Solutal dendrite tip radius in dilute tin solder

The tip of a growing tin dendrite rejects solute into the liquid. Diffusion of this solute links the tip radius R to the tip velocity v, and a stability condition supplies the second relation needed to find R at a given v. For small solutal Peclet number P = vR/(2D) the outcome is

R² v = DΓ / [σ* |m| C₀ (1 − k)].

Here D is the solute diffusivity in the liquid, Γ the Gibbs–Thomson coefficient, m the liquidus slope, C₀ the solute content far from the dendrite, k the partition coefficient and σ* the stability constant.

1. Premises and conventions

(a) The alloy is dilute: the liquidus is straight with slope m < 0, and k is constant with 0 < k < 1. The solid that forms from liquid of composition C has composition kC. Compositions are mass fractions, and the solid and liquid densities are equal.

(b) Solute moves by diffusion in the liquid alone. There is no flow and no diffusion in the solid.

(c) The temperature is uniform over the tip region. The interface is in local equilibrium, with isotropic Γ and no kinetic undercooling. Its temperature is

T = T_m + mC − ΓK,

where T_m is the melting point of the pure solvent, C is the liquid composition at the interface and K is the sum of the principal curvatures, positive where solid bulges into liquid.

(d) For the steady diffusion field, the tip is a paraboloid of revolution that moves along +z at velocity v, and the liquid composition has one value C* over its surface. The effect of curvature on composition is thus left out of this field and enters through the stability condition.

(e) Marginal stability selects the radius. Take a steady flat front with the same v and the same liquid composition C* as the tip. Let q be the nonzero wavenumber at which a small ripple on this front neither grows nor decays. The tip radius is then R = 1/(q√σ*), with σ* a constant. The choice σ* = 1/(4π²) means that R equals the neutral wavelength 2π/q.

2. Composition at the tip

In the frame that moves with the dendrite, the steady diffusion equation is

D∇²C + v ∂C/∂z = 0.

Put the origin at the focus of the paraboloid, let ρ be the distance from the origin, and define w = z + ρ. The surface w = R is z = R/2 − r²/(2R), where r is the distance from the axis. It is a paraboloid with tip radius R. Direct differentiation gives

|∇w|² = 2w/ρ, ∇²w = 2/ρ, ∂w/∂z = w/ρ.

For C = C(w), the diffusion equation, multiplied by ρ/(2D), becomes

w C″ + [1 + vw/(2D)] C′ = 0.

One integration gives C′ = −A exp[−vw/(2D)]/w, with A a constant. A second integration, with C → C₀ far away, gives

C − C₀ = A E₁(vw/(2D)), where E₁(x) = ∫ₓ^∞ (e⁻ˢ/s) ds.

The constant follows from solute conservation. The front advances along its normal n at v_n and rejects (1 − k)C* per unit volume frozen, so

v_n (1 − k) C* = −D ∂C/∂n.

The normal velocity is v_n = v(w/ρ)/|∇w|, and the normal derivative is ∂C/∂n = C′|∇w|. Multiplying the balance by |∇w| and using |∇w|² = 2w/ρ leaves

v(1 − k)C* = −2D C′(R) = 2DA e⁻ᴾ/R.

The position on the surface has dropped out, so the balance holds at every point of the paraboloid. Hence A = (1 − k)C* P eᴾ. Setting w = R in the solution gives

C* − C₀ = (1 − k)C* Iv(P), with Iv(P) = P eᴾ E₁(P),

or

C* = C₀ / [1 − (1 − k) Iv(P)]. (1)

3. Neutral ripple on the flat front

Let z = 0 now be the position of the flat front, with liquid at z > 0. Write G for the magnitude of the composition gradient at the front. Solute conservation gives

G = v(1 − k)C*/D. (2)

The same conservation law fixes the gradient at the dendrite tip, so the two gradients agree. The steady profile ahead of the flat front is

C = C* − (DG/v)[1 − exp(−vz/D)].

Its first derivative at the front is −G and its second derivative is vG/D.

Displace the front to z = ε cos(qx), with ε small and constant in time because the ripple is neutral. Add to the profile the term

εB exp(−Qz) cos(qx).

The diffusion equation requires D(Q² − q²) − vQ = 0. The root that decays into the liquid is

Q = v/(2D) + √[(v/(2D))² + q²].

To first order in ε, the composition at the displaced front changes by

δC = (B − G) ε cos(qx).

The slope of the front multiplies a lateral gradient that is itself of order ε, so that product is of second order. The first-order part of solute conservation is therefore

v(1 − k)(B − G) = −D(vG/D − QB) = −vG + DQB.

Solving for B gives

B = kvG / [DQ − v(1 − k)].

Consequently

δC = −Gξ ε cos(qx), with ξ = (DQ − v) / [DQ − v(1 − k)]. (3)

Now apply interface equilibrium. The curvature of the ripple is, to first order, K = q² ε cos(qx). With uniform temperature, the change of mC − ΓK must vanish:

m δC = Γq² ε cos(qx).

Since m = −|m|, inserting (3) gives the neutral condition

Γq² = |m| G ξ. (4)

The left side is the capillary lowering of the equilibrium temperature at a crest, per unit ripple height. The right side is the rise of the liquidus temperature there, because the crest touches liquid with less solute. The two balance at the neutral wavenumber.

4. Radius at finite Peclet number

Premise (e) gives q² = 1/(σ*R²). Put this and (2) into (4):

R² v = DΓ / [σ* |m| (1 − k) C* ξ].

Equation (1) then replaces C* by C₀:

R² v = DΓ F(P) / [σ* |m| C₀ (1 − k)], with F(P) = [1 − (1 − k) Iv(P)] / ξ(P). (5)

To write ξ as a function of P, note that 2Dq/v = 1/(P√σ*). With S = √[1 + 1/(σ*P²)], the decay constant obeys DQ/v = (1 + S)/2, and (3) becomes

ξ(P) = (S − 1)/(S − 1 + 2k).

Equation (5) is implicit, since P contains R.

5. Limit of small Peclet number

For 0 < P < 1, split the integral in E₁ at s = 1. On the first part e⁻ˢ ≤ 1, and on the second 1/s ≤ 1. This gives

E₁(P) ≤ ln(1/P) + 1/e,

so Iv(P) ≤ P eᴾ[ln(1/P) + 1/e], which tends to zero with P. By (1), C* then tends to C₀. Also S → ∞ as P → 0, so ξ → 1. Both factors in F tend to one, and (5) reduces to

R₀² v = DΓ / [σ* |m| C₀ (1 − k)], (6)

where R₀ denotes the small-Peclet radius.

The limit can be stated in terms of given quantities. Define P₀ = vR₀/(2D). From (6),

P₀² = vΓ / [4σ* D |m| C₀ (1 − k)].

Equation (5) is equivalent to P₀ = P/√F(P). For small P the right side is continuous, positive for P > 0, and zero in the limit P → 0. Every sufficiently small P₀ therefore has a solution P that tends to zero with P₀, and on this branch R/R₀ = P/P₀ = √F(P) → 1. With the material parameters fixed, this is the limit of low velocity.

Equation (6) also gives the scaling R₀ ∝ v^(−1/2). Four times the velocity halves R₀ and doubles P₀.

6. Numerical illustration: Sn-3.0Ag at 100 µm/s

Consider a model of β-Sn dendrites in tin with C₀ = 3.0 wt% silver and tip velocity v = 100 µm/s. The remaining parameters are assumed:

D = 2 × 10⁻⁹ m²/s
Γ = 8 × 10⁻⁸ K m
|m| = 3 K per wt%
k = 0.02
σ* = 1/(4π²) = 0.0253

The product |m|C₀(1 − k) is 8.82 K. Equation (6) gives

R₀² v = 716 µm³/s,
R₀ = 2.68 µm,
P₀ = 0.0669.

The finite-Peclet equation (5) tests the use of the limit. With the same parameters, its numerical solution is

P = 0.0618, R = 2.47 µm.

At this P, the composition ratio is C*/C₀ = 1.17 and the stability factor is ξ = 0.99960. Solute enrichment at the tip thus makes R smaller than R₀, by 7.6 % in this model. The small-Peclet result for the model solder is a tip radius of 2.68 µm at 100 µm/s.

Tip velocity v is varied in the plot of R/R₀, the radius from (5) relative to that from (6), with C₀ fixed at 3.0 wt% silver and D, Γ, |m|, k and σ* at the values assumed above. The ratio lies close to one at low velocity and falls as v rises, so the small-Peclet formula overestimates the radius more and more.

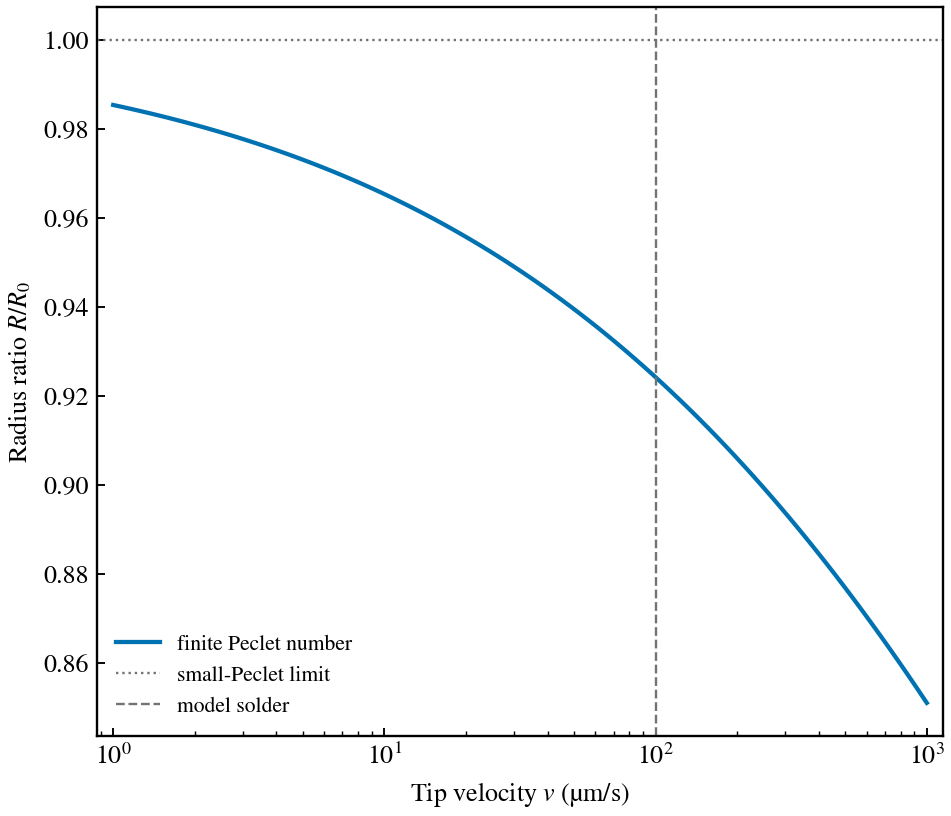

